# When a small deflection may be treated as classical: the Bohr–Lindhard criterion

A classical binary-collision calculation assigns one deflection angle to each impact parameter. A quantum wave packet can follow that rule if the spread of its outgoing angle is much smaller than the angle itself. The derivation below finds the smallest possible spread, applies it to Coulomb and screened Coulomb scattering, and evaluates the result for protons on silicon.

## Premises and conventions

1. The collision is elastic and nonrelativistic, with a central, repulsive potential $V(r)$. It is described in the centre-of-mass frame by the reduced mass $\mu$ and the relative speed $v$.
2. The impact parameter is $p$, and the deflection $\Theta(p)$ is small compared with one radian. Motion along $z$ is a straight line at speed $v$, and transverse motion during the passage is neglected (impulse approximation).
3. The packet is centred at transverse position $X=p$, $Y=0$, with mean transverse momentum zero. Its standard deviation along $X$ is $s$, and before the collision $X$ and its conjugate momentum $P$ are uncorrelated.
4. The packet is narrow enough for $\Theta$ to be linearised across it. Step 5 checks this premise along $X$.

SI units are used, with the Coulomb strength
$$C=\frac{Z_1Z_2e^2}{4\pi\varepsilon_0}.$$
In Gaussian units $C$ is $Z_1Z_2e^2$. A prime denotes a derivative with respect to the argument.

## Step 1: the collision as a momentum kick

Let $W$ be the potential integrated along the straight path,
$$W(X,Y)=\int_{-\infty}^{\infty}V\!\left(\sqrt{X^2+Y^2+z^2}\right)dz .$$
If this integral diverges, as it does for a Coulomb potential, $W$ is defined through its convergent transverse derivatives. The undetermined constant is a common phase and does not affect the kick.

Since $dt=dz/v$, the passage multiplies the transverse wave function by $U=e^{-iW/(\hbar v)}$. With $P=-i\hbar\,\partial/\partial X$, the product rule gives
$$P_{\rm out}=U^\dagger P\,U=P-\frac1v\frac{\partial W}{\partial X}.$$
At the packet centre the added momentum must equal $\mu v\Theta$, so
$$\Theta(p)=-\frac{1}{\mu v^2}\frac{dW(p,0)}{dp}. \tag{1}$$

$W$ is even in $Y$, so the kick along $X$ has no term linear in $Y$. To first order across the packet,
$$P_{\rm out}=P+\mu v\left[\Theta(p)+\Theta'(p)(X-p)\right].$$

## Step 2: the smallest angular spread

The outgoing angle in the scattering plane is $P_{\rm out}/(\mu v)$. Its mean is $\Theta(p)$. Because $X$ and $P$ are uncorrelated, the variances add:
$$\sigma^2=\frac{\sigma_P^2}{(\mu v)^2}+\Theta'^2s^2 .$$
The uncertainty relation $\sigma_P\ge\hbar/(2s)$ then gives
$$\sigma^2\ge\left(\frac{\hbar}{2\mu v s}\right)^2+\left(\Theta' s\right)^2. \tag{2}$$

The first term is diffraction, which grows as the packet narrows. The second is the spread of classical deflections, which grows as the packet widens. For nonnegative $A$ and $B$, $A^2+B^2\ge2AB$, with equality at $A=B$. Hence
$$\boxed{\;\sigma_{\min}^2=\frac{\hbar}{\mu v}\left|\frac{d\Theta}{dp}\right|\;},\qquad s_{\rm opt}^2=\frac{\hbar}{2\mu v|\Theta'|}. \tag{3}$$
A Gaussian packet with a real envelope has $\sigma_P=\hbar/(2s)$ and zero correlation, so it attains this minimum.

A well-defined classical deflection requires $\Theta^2\gg\sigma_{\min}^2$. Define
$$\mathcal R(p)=\frac{\Theta^2}{(\hbar/\mu v)|\Theta'|},\qquad \mathcal R\gg1. \tag{4}$$
The smallest relative spread is $\sigma_{\min}/\Theta=1/\sqrt{\mathcal R}$.

For a target initially at rest, a small laboratory angle of the projectile is $\Theta M_2/(M_1+M_2)$, where $M_1$ and $M_2$ are the projectile and target masses. Deflection and spread scale by the same factor, so the criterion is the same in the laboratory frame.

## Step 3: Coulomb scattering

For $V=C/r$, the transverse force is $Cp/(p^2+z^2)^{3/2}$. Its path integral is
$$\int_{-\infty}^{\infty}\frac{Cp\,dz}{(p^2+z^2)^{3/2}}=\frac{2C}{p}.$$
Equation (1) therefore gives
$$\Theta=\frac bp,\qquad b=\frac{2C}{\mu v^2},\qquad |\Theta'|=\frac{b}{p^2}.$$
Substitution in (4) yields
$$\mathcal R=\frac{b^2/p^2}{(\hbar/\mu v)\,b/p^2}=\frac{\mu v b}{\hbar}.$$
Both the impact parameter and the reduced mass cancel:
$$\boxed{\;\kappa\equiv\frac{2C}{\hbar v}=\frac{2Z_1Z_2e^2}{4\pi\varepsilon_0\hbar v}\gg1\;}. \tag{5}$$
For an unscreened Coulomb potential, the same condition thus holds at every small angle. A higher speed lowers $\kappa$ and makes the collision less classical.

## Step 4: screening

Take the screened potential $V=(C/r)e^{-r/a}$, with screening length $a$. The substitution $z=p\sinh t$ gives $r=p\cosh t$ and $dz/r=dt$, so
$$W(p,0)=2C\int_0^\infty e^{-(p/a)\cosh t}\,dt=2C\,K_0(p/a).$$
Here $K_0$ and $K_1$ are modified Bessel functions of the second kind. Since $K_0'=-K_1$, equation (1) gives
$$\Theta=\frac ba K_1(x),\qquad x=\frac pa .$$
With $K_1'=-(K_0+K_1/x)$, the criterion becomes
$$\boxed{\;\mathcal R=\kappa\,g(x)\gg1,\qquad g(x)=\frac{K_1^2(x)}{K_0(x)+K_1(x)/x}\;}. \tag{6}$$

**Small impact parameter.** As $x\to0$, $xK_1\to1$ and $x^2K_0\to0$. Thus $g\to1$, which recovers the Coulomb result.

**Behaviour at all impact parameters.** First bound $\rho=K_1/K_0$. The integral representations of $K_0$ and $K_1$, followed by integration by parts with $\tanh(t/2)$, give
$$x(K_1-K_0)=\int_0^\infty\frac{e^{-x\cosh t}}{2\cosh^2(t/2)}\,dt .$$
The right side is positive and smaller than $K_0/2$, so
$$1<\rho<1+\frac1{2x}. \tag{7}$$

Next, $1/g=(1/K_1)'$. A second differentiation gives
$$\left(\frac1g\right)'=\left(\frac1{K_1}\right)''=\frac{2K_0^2+3K_0K_1/x-K_1^2}{K_1^3}. \tag{8}$$
Divide the numerator by $K_0^2$ and apply (7):
$$2+\rho\left(\frac3x-\rho\right)>2-\rho+\frac{5\rho}{2x}>1+\frac2x>0 .$$
Therefore $1/g$ rises and $g$ falls strictly with $x$. Also, $g<K_1^2/K_0<K_1[1+1/(2x)]$, which tends to zero at large $x$.

Two consequences follow:

- Screening makes $\mathcal R$ smaller than $\kappa$ at every $p>0$.
- If $\kappa>1$, there is one impact parameter $p_*$ at which $\mathcal R=1$. Beyond it the minimum spread exceeds the deflection. A large $\kappa$ moves $p_*$ outward but does not remove it.

## Step 5: checking the linearisation

For a packet of negligible width along $Y$, the quadratic Taylor term shifts the mean angle by $\Theta''s^2/2$. From (3) and (4), $s_{\rm opt}^2=\Theta^2/(2\mathcal R\Theta'^2)$. The relative shift is
$$\frac{\Theta''s_{\rm opt}^2}{2\Theta}=\frac{1}{4\mathcal R}\,\frac{\Theta\Theta''}{\Theta'^2}.$$
For Coulomb scattering $\Theta\Theta''/\Theta'^2=2$, so the shift is $1/(2\kappa)$. For the screened potential, the positive second derivative in (8) means $K_1K_1''<2K_1'^2$, so the shift is below $1/(2\mathcal R)$. Thus $\mathcal R\gg1$ also makes this quadratic correction small.

## Numerical illustration: protons on silicon

Consider a proton of 1 MeV incident on a silicon atom at rest, with $Z_1=1$, $Z_2=$ 14 and a target mass of 28 amu. The atom is modelled by the screened potential of Step 4 with an assumed screening length $a=$ 0.2 Å. The screened results below belong to this model.

The speed follows from $v=\sqrt{2E/m_p}$, where $E$ is the laboratory energy and $m_p$ the proton mass. This gives $v/c=$ 0.0462. Equation (5) then gives

$$\kappa=\frac{2Z_1Z_2e^2}{4\pi\varepsilon_0\hbar v}$$

with the value **4.43**. Even without screening, the smallest relative angular spread is $1/\sqrt\kappa=$ 0.475.

With screening, equation (6) gives:

| $p/a$ | $\Theta$ (rad) | $\mathcal R$ | $\sigma_{\min}/\Theta$ |
|---:|---:|---:|---:|
| 0.1 | 0.0103 | 4.26 | 0.485 |
| 0.5 | 0.00173 | 2.87 | 0.591 |
| 1 | 6.29 × 10⁻⁴ | 1.57 | 0.799 |
| 2 | 1.46 × 10⁻⁴ | 0.471 | 1.46 |

The boundary $\mathcal R=1$ lies at $p_*/a=$ 1.37, or $p_*=$ 0.274 Å. The deflection there is 3.51 × 10⁻⁴ rad.

To turn "much larger than one" into a working rule, take an assumed margin $\mathcal R\ge$ 10. At the stated energy, $\kappa$ is below this margin. Since $\mathcal R<\kappa$ with screening, no small-angle collision in the model meets the rule. Because $\kappa\propto E^{-1/2}$, the energy at which $\kappa$ equals the margin is
$$E_{\rm m}=E\left(\frac{\kappa}{\mathcal R_{\rm m}}\right)^2,$$
where $\mathcal R_{\rm m}$ is the margin. This gives $E_{\rm m}=$ 196 keV. Below $E_{\rm m}$, sufficiently close collisions can meet the rule, provided that their deflection is still small; distant collisions fail it at every energy.

Step 4 is illustrated by plotting $\mathcal R$ from equation (6) against $p/a$ for protons on silicon at 0.1 MeV and 1 MeV. At the lower energy the closest collisions shown exceed the assumed margin, whereas the curve for the higher energy stays below it throughout. Both curves fall through $\mathcal R=1$ as $p/a$ grows; lowering the energy only moves that crossing outward.

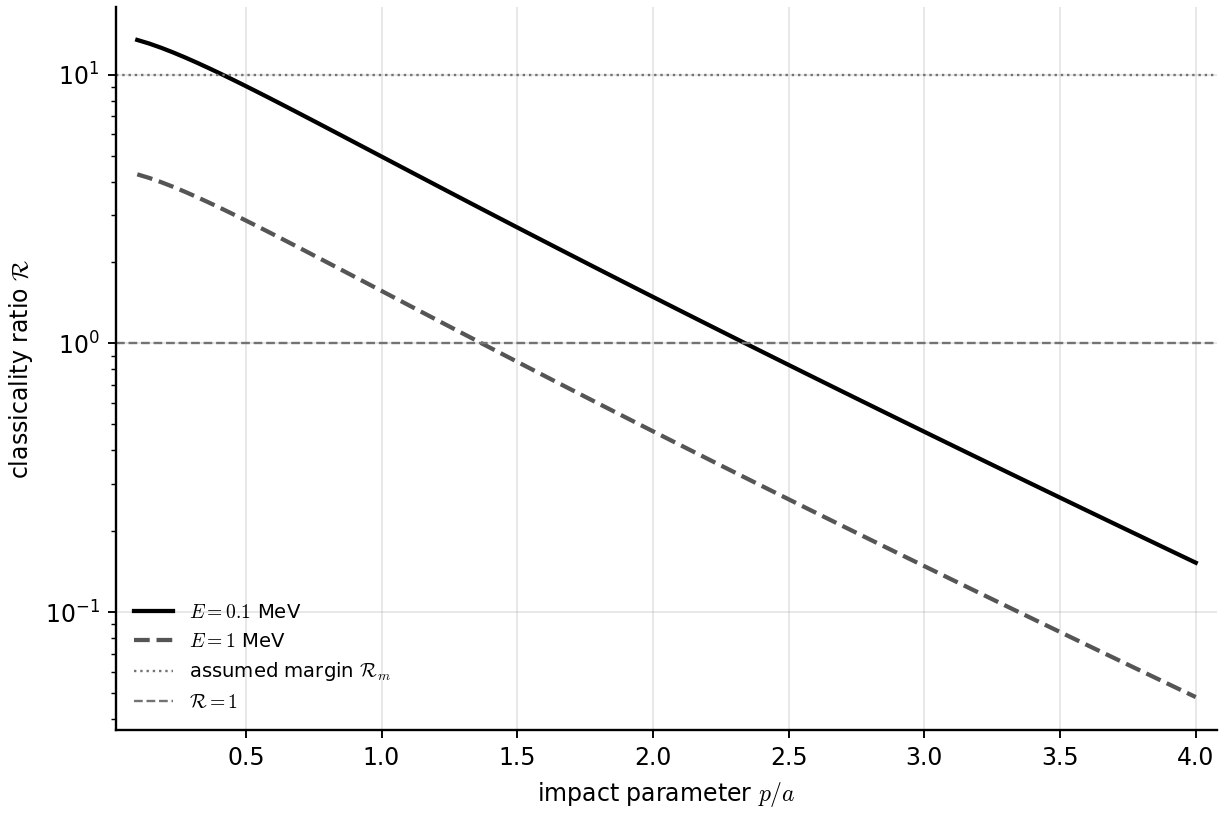

